# Magnon polaritons of an easy-axis antiferromagnet: where do the stop band and the surface mode come from?

**Question.** I want to work out how far-infrared light propagates in an easy-axis antiferromagnet, with FeF$_2$ near 1.6 THz in mind and no static field applied. The two sublattice magnetisations cancel, so how does the crystal get a magnetic permeability different from 1 at all? How does a stop band follow from it, and where are its edges? Can the surface carry a bound wave, and in which polarisation? I'd like the whole route from the equations of motion, with numbers at the end.

---

## Answer

The alternating field tilts both sublattices, and the components of the tilts along the field add up to a net transverse moment. This gives a resonant permeability that is negative just above the magnon frequency. Where it is negative, bulk waves with $\mathbf E$ along the easy axis are evanescent; where it is below $-1$, an s-polarised surface wave exists.

### 1. Premises and conventions

- The sublattices have magnetisations $\mathbf M_1,\mathbf M_2$ of equal fixed length $M$. The easy axis is $z$, and there is no static applied field.
- With exchange field $B_E>0$ and anisotropy field $B_A>0$, the energy density is
$$u=\frac{B_E}{M}\,\mathbf M_1\cdot\mathbf M_2-\frac{B_A}{2M}\left(M_{1z}^2+M_{2z}^2\right)-\mu_0\mathbf h\cdot(\mathbf M_1+\mathbf M_2).$$
- $\mathbf h$ is the magnetic field of the wave, kept to first order. The magnetic response is local: $B_E$ and $B_A$ do not depend on the wavevector.
- Damping is left out. Each sublattice obeys $\dot{\mathbf M}_i=-\gamma\,\mathbf M_i\times\mathbf B_i$, with $\gamma=g\mu_B/\hbar>0$ and $\mathbf B_i=-\partial u/\partial\mathbf M_i$.
- Fields vary as $e^{-i\omega t}$ with $\omega>0$. The principal relative permittivities are positive constants, and $\varepsilon$ denotes the one along $z$.

At $\mathbf h=0$ both the exchange and the anisotropy energy are lowest for $\mathbf M_1=M\hat{\mathbf z}$, $\mathbf M_2=-M\hat{\mathbf z}$. This is the ground state about which I expand.

I use the frequencies
$$\omega_E=\gamma B_E,\qquad \omega_A=\gamma B_A,\qquad \omega_M=\gamma\mu_0M .$$

### 2. Linearised motion of the sublattices

Write $\mathbf M_1=M\hat{\mathbf z}+\mathbf m_1$ and $\mathbf M_2=-M\hat{\mathbf z}+\mathbf m_2$. Since the lengths are fixed, the changes of $M_{1z}$ and $M_{2z}$ are of second order, so $\mathbf m_1$ and $\mathbf m_2$ lie in the $xy$ plane. A field component $h_z$ therefore produces no first-order magnetisation, and $\mu_{zz}=1$.

To first order the effective fields are
$$\mathbf B_1=(B_A+B_E)\hat{\mathbf z}+\mu_0\mathbf h-\frac{B_E}{M}\mathbf m_2,\qquad
\mathbf B_2=-(B_A+B_E)\hat{\mathbf z}+\mu_0\mathbf h-\frac{B_E}{M}\mathbf m_1 .$$

Keeping first-order terms in the torque gives
$$\dot{\mathbf m}_1=-\gamma\left[(B_A+B_E)\,\mathbf m_1\times\hat{\mathbf z}+M\hat{\mathbf z}\times\left(\mu_0\mathbf h-\tfrac{B_E}{M}\mathbf m_2\right)\right],$$
$$\dot{\mathbf m}_2=+\gamma\left[(B_A+B_E)\,\mathbf m_2\times\hat{\mathbf z}+M\hat{\mathbf z}\times\left(\mu_0\mathbf h-\tfrac{B_E}{M}\mathbf m_1\right)\right].$$

Now use the circular combination $a_+=a_x+ia_y$. For any vector $\mathbf a$,
$$(\mathbf a\times\hat{\mathbf z})_+=a_y-ia_x=-ia_+,\qquad(\hat{\mathbf z}\times\mathbf a)_+=+ia_+ .$$
With $\partial_t\to-i\omega$, the two equations become
$$(\omega_A+\omega_E+\omega)\,m_{1+}+\omega_E\,m_{2+}=\omega_M h_+,$$
$$\omega_E\,m_{1+}+(\omega_A+\omega_E-\omega)\,m_{2+}=\omega_M h_+ .$$

The determinant of this system is
$$(\omega_A+\omega_E)^2-\omega^2-\omega_E^2=\omega_r^2-\omega^2,\qquad \boxed{\omega_r^2=\omega_A(2\omega_E+\omega_A)} .$$
It vanishes at $\omega=\omega_r$, which is the frequency of free oscillation at $\mathbf h=0$.

Cramer's rule gives
$$m_{1+}=\frac{\omega_M(\omega_A-\omega)}{\omega_r^2-\omega^2}\,h_+,\qquad m_{2+}=\frac{\omega_M(\omega_A+\omega)}{\omega_r^2-\omega^2}\,h_+ .$$
The terms in $\omega$ cancel in the sum:
$$m_{1+}+m_{2+}=\frac{2\omega_M\omega_A}{\omega_r^2-\omega^2}\,h_+ .$$

For $a_-=a_x-ia_y$ both cross-product rules change sign, which amounts to $\omega\to-\omega$ in the equations. The sum is even in $\omega$, so the susceptibility is the same for both circular components. The response in the $xy$ plane is thus a scalar without off-diagonal part:
$$\boxed{\mu(\omega)=1+\frac{2\omega_M\omega_A}{\omega_r^2-\omega^2}=\frac{\omega_L^2-\omega^2}{\omega_r^2-\omega^2},\qquad \omega_L^2=\omega_r^2+2\omega_M\omega_A .}$$

**Static check.** Let a constant field along $x$ tilt both sublattices by an angle $\theta$ towards $x$. The energy is then
$$u=-B_EM\cos2\theta-B_AM\cos^2\theta-2\mu_0hM\sin\theta .$$
Setting $du/d\theta=0$ on the branch that starts at $\theta=0$ gives $\sin\theta=\mu_0h/(2B_E+B_A)$. The susceptibility is $2M\sin\theta/h=2\mu_0M/(2B_E+B_A)$, which equals $\mu(0)-1$ from the boxed formula.

### 3. Bulk polaritons and the stop band

Take a plane wave with $\mathbf k$ in the $xy$ plane and $\mathbf E\parallel\hat{\mathbf z}$. Its magnetic field lies in the $xy$ plane, where the permeability is $\mu$. Maxwell's equations read
$$\mathbf k\times\mathbf E=\omega\mu_0\mu\,\mathbf h,\qquad \mathbf k\times\mathbf h=-\omega\varepsilon_0\varepsilon\,\mathbf E .$$
Apply $\mathbf k\times$ to the first and insert the second. Since $\mathbf k\perp\mathbf E$, the left side is $-k^2\mathbf E$, and
$$\boxed{c^2k^2=\varepsilon\,\mu(\omega)\,\omega^2 .}$$

Multiplying by $\omega_r^2-\omega^2$ and writing $X=\omega^2$ turns this into a quadratic equation:
$$P(X)=\varepsilon X^2-(\varepsilon\omega_L^2+c^2k^2)X+c^2k^2\omega_r^2=0 .$$
Its values at three points locate the roots for real $k>0$:
$$P(0)=c^2k^2\omega_r^2>0,$$
$$P(\omega_r^2)=-2\varepsilon\,\omega_r^2\,\omega_M\omega_A<0,$$
$$P(\omega_L^2)=-2c^2k^2\,\omega_M\omega_A<0 .$$

Because $P\to+\infty$ for large $X$, one root lies between $0$ and $\omega_r^2$ and the other lies above $\omega_L^2$. There are two branches:

- **Lower branch.** The product of the roots is $c^2k^2\omega_r^2/\varepsilon$ and their sum is $\omega_L^2+c^2k^2/\varepsilon$. As $k\to0$ the upper root tends to $\omega_L^2$, so the lower one behaves as $c^2k^2\omega_r^2/(\varepsilon\omega_L^2)$. This is light with $\omega=ck/\sqrt{\varepsilon\mu(0)}$. As $k\to\infty$, dividing $P=0$ by $c^2k^2$ shows that the bounded root tends to $\omega_r^2$.
- **Upper branch.** It starts at $\omega_L$ for $k=0$ and lies above $\omega_L$ for $k>0$.

No travelling wave of this polarisation exists for
$$\boxed{\omega_r<\omega<\omega_L=\sqrt{\omega_r^2+2\omega_M\omega_A} .}$$
In this interval $\mu<0$, so $k$ is imaginary.

**Reflection in the stop band.** Let the crystal fill $y<0$, with vacuum above, and let light with $\mathbf E\parallel\hat{\mathbf z}$ arrive at normal incidence. Inside, $E_z\propto e^{\kappa_b y}$ with $\kappa_b=(\omega/c)\sqrt{-\varepsilon\mu}$. Faraday's law gives $h_x=\kappa_bE_z/(i\omega\mu_0\mu)$, a quarter period out of phase with $E_z$. The mean energy flux $\tfrac12\mathrm{Re}(E_zh_x^*)$ into the crystal is zero, so all the incident power is reflected.

### 4. The s-polarised surface mode

Keep this geometry: the easy axis lies in the surface, and the wave runs along $x$, perpendicular to it. "s-polarised" means that $\mathbf E$ is perpendicular to the plane containing $x$ and the surface normal, so $\mathbf E\parallel\hat{\mathbf z}$. A bound wave has
$$E_z=E_0e^{iqx}\times\begin{cases}e^{-\kappa_0y},&y>0\\ e^{\kappa y},&y<0\end{cases}$$
with $\kappa_0,\kappa>0$. With $k_0=\omega/c$, the wave equations on the two sides require
$$\kappa_0^2=q^2-k_0^2,\qquad \kappa^2=q^2-\varepsilon\mu k_0^2 .$$

This form makes $E_z$ continuous. The tangential field $h_x$ must be continuous too. From $\partial_yE_z=i\omega\mu_0\mu h_x$, with $\mu=1$ in vacuum, this gives
$$\boxed{\kappa=-\mu\,\kappa_0 .}$$
Both decay constants are positive, so $\mu$ must be negative. Put $\mu=-s$ with $s>0$ and square the condition:
$$q^2+\varepsilon s\,k_0^2=s^2(q^2-k_0^2)\quad\Longrightarrow\quad q^2(s^2-1)=k_0^2\,s(s+\varepsilon).$$
The right side is positive, so $s>1$, that is, $\mu<-1$. Then
$$\boxed{q^2=\frac{\omega^2}{c^2}\,\frac{s(s+\varepsilon)}{s^2-1},\qquad \kappa_0^2=\frac{\omega^2}{c^2}\,\frac{1+\varepsilon s}{s^2-1},\qquad s=-\mu(\omega)>1 .}$$
Here $\kappa_0^2>0$, and taking positive roots restores the unsquared condition. Each frequency with $\mu<-1$ therefore carries a bound wave.

**Frequency range.** Above $\omega_r$ the permeability rises steadily from $-\infty$. It reaches $-1$ when $2\omega_M\omega_A=2(\omega^2-\omega_r^2)$, so the surface mode occupies
$$\boxed{\omega_r<\omega<\omega_S,\qquad \omega_S^2=\omega_r^2+\omega_M\omega_A .}$$

**Shape of the dispersion curve.** The derivative
$$\frac{d}{ds}\,\frac{s(s+\varepsilon)}{s^2-1}=-\frac{\varepsilon s^2+2s+\varepsilon}{(s^2-1)^2}$$
is negative. As $\omega$ rises, $s$ falls, so the fraction in $q^2$ grows, and so does $\omega^2/c^2$. Hence $q$ increases steadily with $\omega$. It starts at $\omega_r/c$ on the vacuum light line, where $s\to\infty$, and diverges as $\omega\to\omega_S$, where $s\to1$. Each $q>\omega_r/c$ has one surface-mode frequency, and this tends to $\omega_S$ for large $q$.

**Why not p-polarised?** For the same propagation direction, a p-polarised wave has $\mathbf h\parallel\hat{\mathbf z}$ and meets $\mu_{zz}=1$. Continuity of $h_z$ and $E_x$ would require $\kappa/\varepsilon_{xx}=-\kappa_0$. With $\varepsilon_{xx}>0$ and positive decay constants, this has no solution.

### 5. Numbers for a model crystal near 1.6 THz

I take a model antiferromagnet standing in for FeF$_2$, with its resonance set to $f_r=\omega_r/2\pi=$ 1.6 THz. The other parameters are assumed: $g=$ 2, $B_A=$ 20 T, $\mu_0M=$ 0.7 T and $\varepsilon=$ 5.5. The results belong to this model.

The resonance condition fixes the exchange field:
$$B_E=\frac12\left(\frac{\omega_r^2}{\gamma^2B_A}-B_A\right),$$
which gives $B_E=$ 71.7 T. The characteristic frequencies follow:

| Frequency | Condition | Value (THz) | Distance above $f_r$ (GHz) |
|---|---|---|---|
| $f_r$ | $\mu$ diverges | 1.6 | 0 |
| $f_S=\omega_S/2\pi$ | $\mu=-1$ | 1.6034 | 3.42 |
| $f_L=\omega_L/2\pi$ | $\mu=0$ | 1.6068 | 6.84 |

The stop band is thus 6.84 GHz wide, or 0.43 % of the resonance frequency.

Above the resonance the permeability climbs through $-1$ at $f_S$, where the surface mode ends, and through zero at $f_L$, where the stop band ends. The curve shows $\mu$ against the distance above $f_r$, with $f_r=$ 1.6 THz, $g=$ 2, $B_A=$ 20 T and $\mu_0M=$ 0.7 T held fixed.

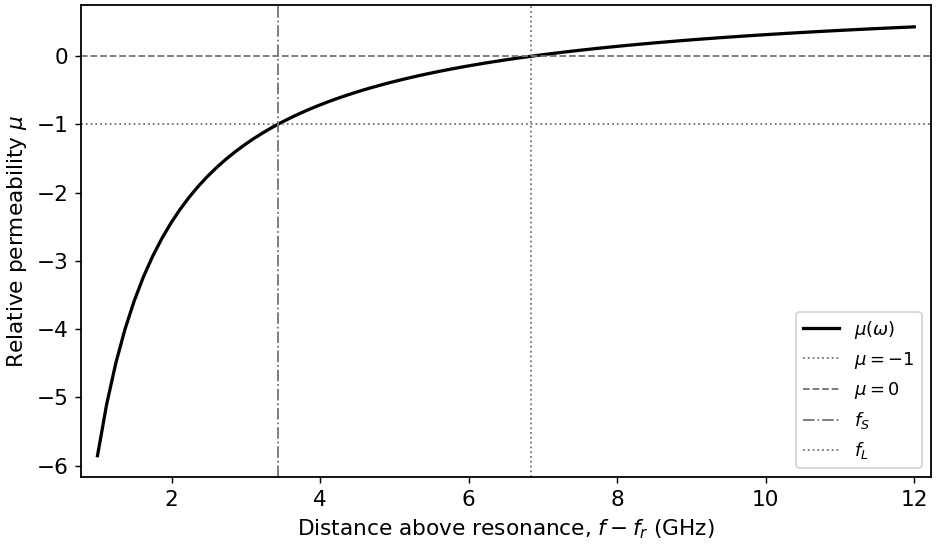

Now pick a frequency 2 GHz above $f_r$, inside the surface-mode range. There:

- the permeability is $\mu=$ −2.43;
- a normally incident wave decays in amplitude by a factor $e$ over $1/\kappa_b=$ 8.15 µm in the crystal;
- the surface wave has $q=$ 1.98 $\omega/c$;
- its amplitude decays by a factor $e$ over $1/\kappa_0=$ 17.4 µm in the vacuum and $1/\kappa=$ 7.17 µm in the crystal.

The last two lengths differ by the factor $|\mu|$, as the matching condition $\kappa=-\mu\kappa_0$ demands.